# Choosing a bond length for a symmetry-breaking test

**Need.** A regression test for a Hartree–Fock optimizer must follow the instability of stretched F₂ from the restricted (RHF) to the unrestricted (UHF) solution. The energy gain must be at least 2 mhartree, to stand clear of loose convergence settings. The spin-breaking rotation must stay within the optimizer's cap of 0.35 rad, which applies to the norm of the rotation amplitudes over both spins together. The basis is 6-31G, and five stretched bond lengths have been calculated.

**Scaling.** Let $\theta$ be that norm for the rotation that moves the two spins towards opposite atoms; the main orbital of each spin turns by about $\theta/\sqrt2$. Let $a<0$ be half the energy's second derivative with respect to $\theta$ at the RHF solution. With the other orbitals relaxed, the leading terms are

$$E-E_{\rm RHF}=a\theta^2+b_r\theta^4,$$

where $b_r$ is the quartic coefficient. The minimum gives

$$\theta^2=\frac{|a|}{2b_r},\qquad \text{gain}=\frac{a^2}{4b_r}.$$

The dotted line in panel (a) shows the energy balance at this minimum: the red term gives back half of what the blue term wins. The gain must therefore be sized on the solid line in panel (b).

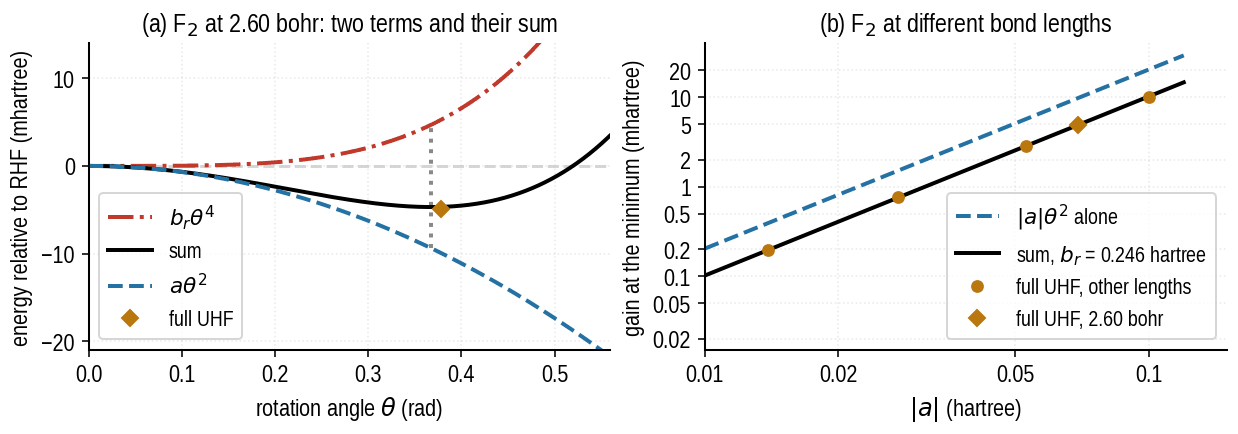

**Lower bound.** In panel (b), go across from 2 mhartree to the solid line, then down to the axis. That is the smallest usable $|a|$. Stopping at the dashed line would give an $|a|$ too small by $\sqrt2$, and a test with half the required gain.

The first marker to the right of the bound is the circle at $|a|=0.053$ hartree, calculated at 2.573 bohr. It clears the bound by about 20% in $|a|$, which the square law turns into about 40% in gain.

**Upper bound.** The diamond marks the same 2.60 bohr solution in both panels. Its angle in panel (a) breaks the cap, but it calibrates the others, since $\theta\propto\sqrt{|a|}$. For the chosen circle,

$$\theta\approx0.38\sqrt{\frac{0.053}{0.069}}\approx0.33\ \text{rad}.$$

**Choice: 2.573 bohr.** The margins are about 40% on the gain and 0.02 rad on the angle. It is the only one of the five lengths that meets both limits: the circles to its left gain too little, and the markers to its right rotate too far. The angle is the tighter limit, so any adjustment should go towards a shorter bond.

The length belongs to this basis. Another basis shifts the onset of the instability, so $a$ and $b_r$ must be computed again. The gain separates two Hartree–Fock solutions and serves as a test target, not as an estimate of a measured energy.

**A new case.** Suppose tighter convergence lets the floor drop to 0.5 mhartree. A quarter of the gain needs half the $|a|$, so the bound moves left by a factor of two. The circle at 0.027 hartree, calculated at 2.533 bohr, now qualifies with about 50% to spare in gain. Its angle scales to about 0.24 rad, which widens the margin below the cap to 0.11 rad.